# Appendix. Gas trapped in a blind hole: a plateau mistaken for equilibrium

## A.1 Model and conventions

A blind cylindrical hole of diameter $d$ and depth $H$ has a flat floor and rigid, impermeable walls that neither recede nor release gas. It is full of a single ideal gas at pressure $P_0$ when a bath, also at $P_0$, seals its mouth. The temperature $T$ is uniform and constant, and gravity is omitted. The liquid is incompressible and nonvolatile, with viscosity $\eta$, surface tension $\gamma$ and contact angle $\theta<90^\circ$, measured through the liquid. Depth $z$ runs from the mouth. The penetration $x$ is the liquid volume in the hole divided by the cross-section $A=\pi d^2/4$.

The meniscus is a spherical cap of radius $d/(2\cos\theta)$ bulging toward the mouth. By the Young–Laplace law, the gas pressure $p$ exceeds that of the adjacent liquid by

$$P_c=\frac{4\gamma\cos\theta}{d}. \tag{1}$$

The cap has height $h=d(1-\sin\theta)/(2\cos\theta)$ and volume $A\delta$, where $\delta=h/2+2h^3/(3d^2)$. The contact line therefore lies at depth $x+\delta$.

At the meniscus the dissolved gas obeys Henry's law, $c=\lambda p/(RT)$. Here $c$ is the molar concentration, $R$ the gas constant and $\lambda$ the ratio of dissolved to gaseous concentration. Dissolved gas diffuses with coefficient $D$. The bath is saturated at $P_0$ and stirred, which holds the mouth at $c_0=\lambda P_0/(RT)$. Diffusion is treated as one-dimensional, with the meniscus represented by the plane $z=x$.

The example is a memory channel hole with $d$ = 100 nm, immersed for $t_p$ = 600 s in hot phosphoric acid at $T$ = 433 K and $P_0$ = 100 kPa. The depth is assumed to be $H$ = 5000 nm. The acid is represented by a model liquid with these assumed parameters:

- surface tension $\gamma$ = 0.06 N/m;
- contact angle $\theta$ = 30°;
- viscosity $\eta$ = 0.005 Pa s;
- solubility ratio $\lambda$ = 0.005;
- diffusion coefficient $D$ = 1.0 × 10⁻⁹ m²/s.

All numerical results belong to this model. It has $P_c$ = 2.08 MPa and $\delta$ = 16.0 nm.

## A.2 The wrong attempt

**The following argument is wrong, and so is its answer.**

**Step 1.** The liquid advances until the pressures balance, at $p=P_0+P_c$.

**Step 2.** The trapped gas is compressed isothermally, so Boyle's law gives $P_0H=p\,(H-x)$.

**Step 3.** Eliminating $p$ gives the penetration $x_0$:

$$\frac{x_0}{H}=\frac{P_c}{P_0+P_c}\equiv f. \tag{2}$$

**Step 4.** The forces balance and the liquid seals the gas in, so $x_0$ is the final position, however long the immersion lasts.

**Wrong answer.** With $f$ = 0.954, a gas plug of mean length $H-x_0$ = 230 nm stays in the hole permanently. The floor and the lowest 213 nm of the side wall remain dry, and the acid etches nothing there.

## A.3 The symptom

The supposed final state fails its own gas balance. The plug is at $p$ = 2.18 MPa, while the bath is saturated at $P_0$. By Henry's law the concentration at the meniscus exceeds that at the mouth by

$$\Delta c=\frac{\lambda(p-P_0)}{RT}=\frac{\lambda P_c}{RT}. \tag{3}$$

Steady diffusion through a column of length $x$ has the linear profile $c=c_0+\Delta c\,z/x$. Fick's law then gives the flux, counted positive toward the mouth:

$$J=\frac{D\,\Delta c}{x}=\frac{D\lambda P_c}{RT\,x}. \tag{4}$$

The hole initially holds $\nu_0=P_0H/(RT)$ = 1.39 × 10⁻⁴ mol/m² of gas per unit cross-section. At $x=x_0$ the flux is $J_0$ = 6.05 × 10⁻⁴ mol/(m² s), which would remove that whole amount in

$$\tau=\frac{\nu_0}{J_0}=\frac{H^2(1-f)}{D\lambda}. \tag{5}$$

This time is 0.230 s. A plug that stayed in place throughout the immersion would have to give off 2600 times the gas it contains while losing none of it.

## A.4 The faulty line

The fault is in **Step 4**. Boyle's law in Step 2 requires a fixed amount of gas, so Eq. (2) is correct as the mechanical plateau reached before any gas has dissolved. Step 4 extends that premise to all times, although the meniscus lets gas pass into solution.

Equilibrium requires both balanced pressures and equal chemical potentials of the gas in plug and bath. The first condition demands $p=P_0+P_c$, and the second demands $p=P_0$. For $P_c>0$ they are incompatible. On the plateau the chemical potential of the plug exceeds that of the gas in the bath by

$$\Delta\mu=RT\ln\left(1+\frac{P_c}{P_0}\right), \tag{6}$$

which is 3.08 $RT$ in the model. Gas therefore leaves the plug.

## A.5 The mended derivation

Take the initial compression as instantaneous and free of gas loss, so that $x=x_0$ at $t=0$. Take the subsequent motion as quasi-steady: Eq. (4) holds at each instant, and the viscous pressure drop is omitted.

The meniscus keeps its curvature as it moves, so the gas pressure stays at $P_0+P_c$. Loss of gas shortens the plug without lowering $\Delta c$. The amount of gas per unit cross-section, now a variable, is

$$\nu=\frac{(P_0+P_c)(H-x)}{RT}. \tag{7}$$

The balance $d\nu/dt=-J$ replaces Step 4. Inserting Eqs. (4) and (7) gives

$$x\,\frac{dx}{dt}=D\lambda f, \tag{8}$$

and integration from the plateau gives

$$x(t)=\sqrt{f^2H^2+2D\lambda f\,t}. \tag{9}$$

Equation (2) is thus the initial condition of a second, diffusion-controlled stage. Equation (9) holds until the contact line meets the floor at $x=H-\delta$. Provided $x_0<H-\delta$, as in the example, the whole side wall is wet after

$$t_w=\frac{(H-\delta)^2-f^2H^2}{2D\lambda f}. \tag{10}$$

At that moment the fraction $\delta/(H-x_0)$ of the original gas remains, here 7.0%. Take this remainder to form a spherical-cap bubble on the floor, with radius of curvature $r$. Its pressure $P_0+2\gamma/r$ exceeds $P_0$ for every $r$, so it dissolves as well. **The equilibrium state is the completely filled hole, $x=H$.**

The quasi-steady premise omits three effects, whose sizes follow from the solution.

1. **Advection.** By Eq. (8), the Péclet number of the column is $x\dot x/D=\lambda f$ = 0.0048.
2. **Viscous loss.** Poiseuille's law with no slip at the wall gives a pressure drop $32\eta x\dot x/d^2=32\eta D\lambda f/d^2$ = 76 Pa, a fraction 3.7 × 10⁻⁵ of $P_c$.
3. **Build-up of the profile.** Consider a column of fixed length $x_0$ in which $u=c-c_0$ starts from zero. Multiplying $\partial_tu=D\,\partial_z^2u$ by $z$ and integrating gives the flux at the meniscus as $D\Delta c/x_0+x_0^{-1}\,\partial_t\int_0^{x_0}zu\,dz$. As $u$ approaches the linear profile, the second term removes an extra $\Delta c\,x_0/3$ from the plug. This equals the steady loss during $x_0^2/(3D)$ = 7.6 ms, or 3.5% of $t_w$.

## A.6 Size of the error

For the model channel hole, Eq. (10) gives $t_w$ = 0.22 s.

| Quantity | Wrong attempt | Mended result |
|---|---|---|
| Final penetration $x/H$ | 0.954 | 1 |
| Dry side wall at the end of the immersion | 213 nm | 0 |
| Time to wet the whole side wall | infinite | 0.22 s |
| Contact time with acid at the foot of the wall | 0 | 599.8 s |

The attempt underestimates the final penetration by 4.6% of the depth. At the foot of the wall it predicts that the entire immersion is lost, whereas the trapped gas costs 0.036% of it.

The dry length of side wall, $H-\delta-x(t)$ from Eq. (9), stays near the plateau of 213 nm only briefly and reaches zero at $t_w$ = 0.22 s. It is plotted for the model channel hole, with $D$ = 1.0 × 10⁻⁹ m²/s and $\lambda$ = 0.005, on a logarithmic time axis that ends with the immersion at $t_p$ = 600 s. The wrong attempt is the horizontal line, which extends the initial value to all times.

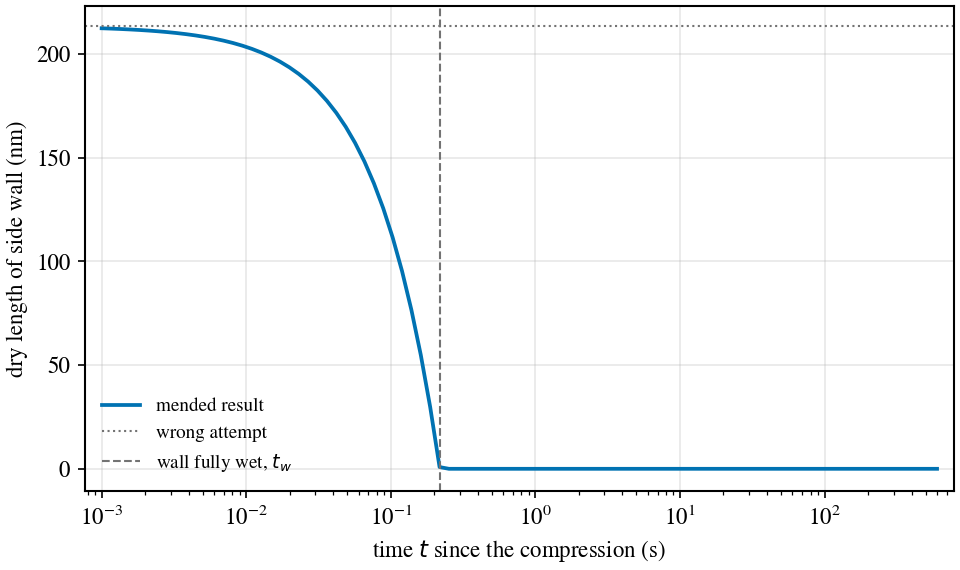

Since $t_w\propto1/(D\lambda)$, part of the side wall would still be dry at the end of the immersion if $D\lambda$ were below 1.8 × 10⁻¹⁵ m²/s. That threshold is smaller than the assumed product by a factor of 2700.